# Quantum yield of DNQ photolysis from the Dill parameters $A$ and $C$

I want the probability $\Phi$ that a photon absorbed by diazonaphthoquinone (DNQ) in a novolac film converts the molecule that absorbed it. The inputs are the Dill parameters $A$ and $C$, the initial DNQ number density $n_0$ and the vacuum wavelength $\lambda$.

## Premises and conventions

1. The light is monochromatic and crosses the film once, along $z$, with no reflected wave. $I(z,t)$ is the irradiance inside the film, in energy per area and time.
2. The absorbers act independently and linearly. Absorption coefficients are Napierian: a layer of thickness $d$ with constant coefficient $\alpha$ transmits $e^{-\alpha d}$.
3. A DNQ molecule has absorption cross section $\sigma_D$, and its photoproduct has $\sigma_P$. The resin contributes a constant coefficient $\alpha_R$.
4. A photon absorbed by DNQ converts that one molecule with constant probability $\Phi$. DNQ is lost in no other way, is not re-formed and does not move. The film thickness stays constant.
5. Each converted DNQ molecule leaves one photoproduct molecule. For the main result the photoproduct is transparent at $\lambda$, so $\sigma_P=0$.

With $n(z,t)$ the DNQ number density and $M=n/n_0$ the remaining fraction, the Dill parameters are defined by

$$\alpha = AM+B,\qquad \frac{\partial M}{\partial t}=-C\,I\,M .$$

Thus $A$ is an inverse length and $C$ an area per energy.

## Step 1: what $A$ contains

By premise 5 the product density is $n_0-n=n_0(1-M)$. I add the three contributions to the absorption coefficient:

$$\alpha=\sigma_D n_0M+\sigma_P n_0(1-M)+\alpha_R
= n_0(\sigma_D-\sigma_P)M+n_0\sigma_P+\alpha_R .$$

Matching the term proportional to $M$ and the constant term gives

$$A=n_0(\sigma_D-\sigma_P),\qquad B=n_0\sigma_P+\alpha_R .$$

For a transparent product this becomes

$$A=n_0\sigma_D,\qquad B=\alpha_R,\qquad \sigma_D=\frac{A}{n_0}. \tag{1}$$

## Step 2: what $C$ contains

I take a slab of thickness $\delta z$. Acting alone, its DNQ would remove the power per area $I(1-e^{-\sigma_D n\,\delta z})$. Dividing by $\delta z$ and letting $\delta z\to0$ gives the power absorbed by DNQ per volume:

$$\lim_{\delta z\to0}\frac{I\,(1-e^{-\sigma_D n\,\delta z})}{\delta z}=\sigma_D n I .$$

The other absorbers do not change this limit, because their attenuation of $I$ across the slab vanishes with $\delta z$.

One photon carries the energy $hc/\lambda$. DNQ therefore absorbs $\sigma_D nI\lambda/(hc)$ photons per volume and time, and by premise 4 a fraction $\Phi$ of them converts a molecule:

$$\frac{\partial n}{\partial t}=-\Phi\,\sigma_D\,\frac{\lambda}{hc}\,I\,n .$$

Division by $n_0$ turns $n$ into $M$. Comparison with the definition of $C$ gives

$$C=\Phi\,\sigma_D\,\frac{\lambda}{hc}. \tag{2}$$

## Step 3: eliminating the cross section

I insert (1) into (2) and solve for $\Phi$:

$$\boxed{\;\Phi=\frac{C\,n_0\,h\,c}{A\,\lambda}\;}$$

The units cancel: $C n_0 hc$ has the dimension (area/energy)(1/volume)(energy × length), which is a pure number, and so is $A\lambda$.

Since $\Phi$ is a probability, the premises require $C n_0hc\le A\lambda$. A data set that violates this inequality contradicts at least one premise or contains a wrong input.

## Three consequences for the bookkeeping

**Decadic coefficient.** If the bleachable coefficient is given as $A_{10}$, defined by a transmittance factor $10^{-A_{10}d}$, then $A=A_{10}\ln 10$ and

$$\Phi=\frac{C n_0hc}{A_{10}\lambda\ln 10}.$$

Putting $A_{10}$ in the place of $A$ would make the yield too large by the factor $\ln 10$.

**Absorbing product.** If $0<\sigma_P<\sigma_D$, equation (2) still holds, but Step 1 now gives $\sigma_D=A/n_0+\sigma_P$. Hence

$$\Phi=\frac{C n_0hc}{\lambda\,(A+n_0\sigma_P)},\qquad
\frac{C n_0hc}{A\lambda}=\frac{\Phi}{1-\sigma_P/\sigma_D}.$$

The boxed expression then overestimates the yield.

**Absorbing resin.** The boxed $\Phi$ counts photons absorbed by DNQ. With a transparent product, DNQ takes the share $AM/(AM+\alpha_R)$ of the photons absorbed at a given depth. The local yield per photon absorbed by the whole film is therefore

$$\Phi_{\text{film}}=\Phi\,\frac{AM}{AM+\alpha_R}.$$

For $\alpha_R>0$ it falls as the DNQ bleaches, while $\Phi$ stays constant.

## A count over the whole film

The derivation above is local. As a check, I count molecules and photons over a film of thickness $d$ after a finite dose. Here I also set $\alpha_R=0$, so that DNQ absorbs every photon that the film absorbs.

Let $E$ be the energy per area that has entered the film at $z=0$, and let $J$ be the local irradiance divided by the entering irradiance. With $\zeta=Az$ and $\tau=CE$, the Dill rate equation and the attenuation law $\partial I/\partial z=-AMI$ become

$$\frac{\partial M}{\partial\tau}=-JM,\qquad \frac{\partial J}{\partial\zeta}=-MJ,$$

with $M=1$ at $\tau=0$ and $J=1$ at $\zeta=0$.

The right-hand sides are equal, so $\partial M/\partial\tau=\partial J/\partial\zeta$. Hence there is a function $\varphi(\zeta,\tau)$ with $M=\partial\varphi/\partial\zeta$ and $J=\partial\varphi/\partial\tau$, and I choose $\varphi(0,0)=0$. Either equation then reads

$$\frac{\partial^2\varphi}{\partial\zeta\,\partial\tau}+\frac{\partial\varphi}{\partial\zeta}\frac{\partial\varphi}{\partial\tau}=0
\quad\Longleftrightarrow\quad
\frac{\partial^2 e^{\varphi}}{\partial\zeta\,\partial\tau}=0 .$$

So $e^\varphi$ is a function of $\zeta$ plus a function of $\tau$. The boundary conditions give $\varphi(\zeta,0)=\zeta$ and $\varphi(0,\tau)=\tau$, which fix

$$e^{\varphi}=e^{\zeta}+e^{\tau}-1,\qquad
M=\frac{e^\zeta}{e^\zeta+e^\tau-1},\qquad
J=\frac{e^\tau}{e^\zeta+e^\tau-1}.$$

Let $\Lambda=Ad$. Because $M$ is the $\zeta$-derivative of $\varphi$, the number of converted molecules per area is

$$N_c=\frac{n_0}{A}\int_0^{\Lambda}(1-M)\,d\zeta
=\frac{n_0}{A}\,\bigl[\Lambda+\tau-\varphi(\Lambda,\tau)\bigr].$$

The film absorbs the fraction $1-J(\Lambda,\tau')$ of the light entering at scaled dose $\tau'$. Because $J$ is the $\tau$-derivative of $\varphi$, the number of absorbed photons per area is

$$N_a=\frac{\lambda}{hc\,C}\int_0^{\tau}\bigl[1-J(\Lambda,\tau')\bigr]\,d\tau'
=\frac{\lambda}{hc\,C}\,\bigl[\tau+\Lambda-\varphi(\Lambda,\tau)\bigr].$$

The two brackets are the same. They are positive for $\Lambda,\tau>0$, because

$$e^{\Lambda+\tau}-e^{\varphi(\Lambda,\tau)}=(e^\Lambda-1)(e^\tau-1)>0 .$$

I may therefore divide:

$$\frac{N_c}{N_a}=\frac{C n_0hc}{A\lambda}=\Phi .$$

The film thickness and the dose have dropped out, and the global count returns the local result.

## Numerical illustration: a model i-line resist

I take $\lambda$ = 365 nm and a model DNQ–novolac film with a transparent product and a transparent resin. Its assumed parameters are

- $A$ = 8000 cm⁻¹ (Napierian),
- $C$ = 18 cm² J⁻¹,
- $n_0$ = 2.5 × 10²⁰ cm⁻³.

The photon energy is $hc/\lambda$ = 5.44 × 10⁻¹⁹ J, or 3.40 eV. Equation (1) gives the absorption cross section

$\sigma_D=A/n_0$ = 3.20 × 10⁻¹⁷ cm².

The cross section for conversion is

$\Phi\sigma_D=C\,hc/\lambda$ = 9.80 × 10⁻¹⁸ cm².

Their ratio is the quantum yield:

**$\Phi$ = 0.306**

This lies below 1, as a probability must. On average, DNQ absorbs $1/\Phi$ = 3.27 photons per conversion.

For the whole-film count I assume a thickness $d$ = 1000 nm and an entering dose $E$ = 0.1 J cm⁻². Then $\Lambda$ = 0.800 and $\tau$ = 1.80. The integrals give $N_c$ = 1.92 × 10¹⁶ cm⁻² converted molecules and $N_a$ = 6.28 × 10¹⁶ cm⁻² absorbed photons. Their ratio is 0.306, equal to the yield obtained from $A$ and $C$.

Does the ratio of converted molecules to absorbed photons stay the same while the film bleaches? The plot shows $N_c$ and $N_a$ against the entering dose $E$ for the model film, with $d$ = 1000 nm and with $\lambda$, $A$, $C$ and $n_0$ fixed at the values above. Both counts level off at high dose, but their vertical distance on the logarithmic axis stays constant, which corresponds to the fixed ratio $\Phi$ = 0.306.

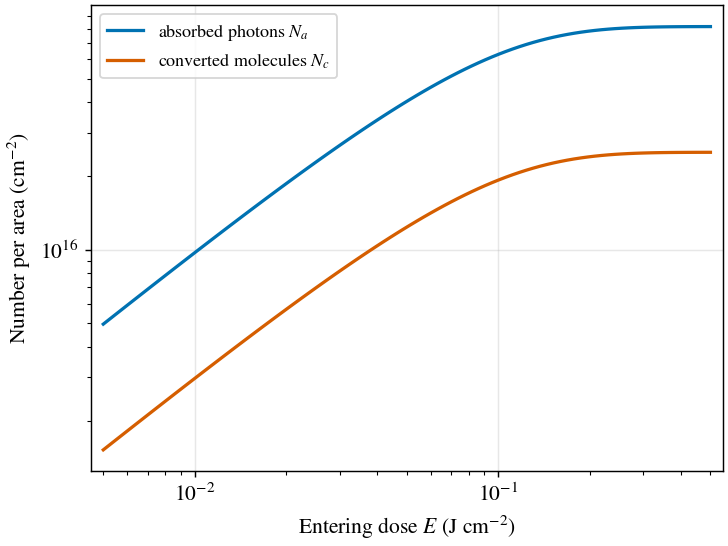

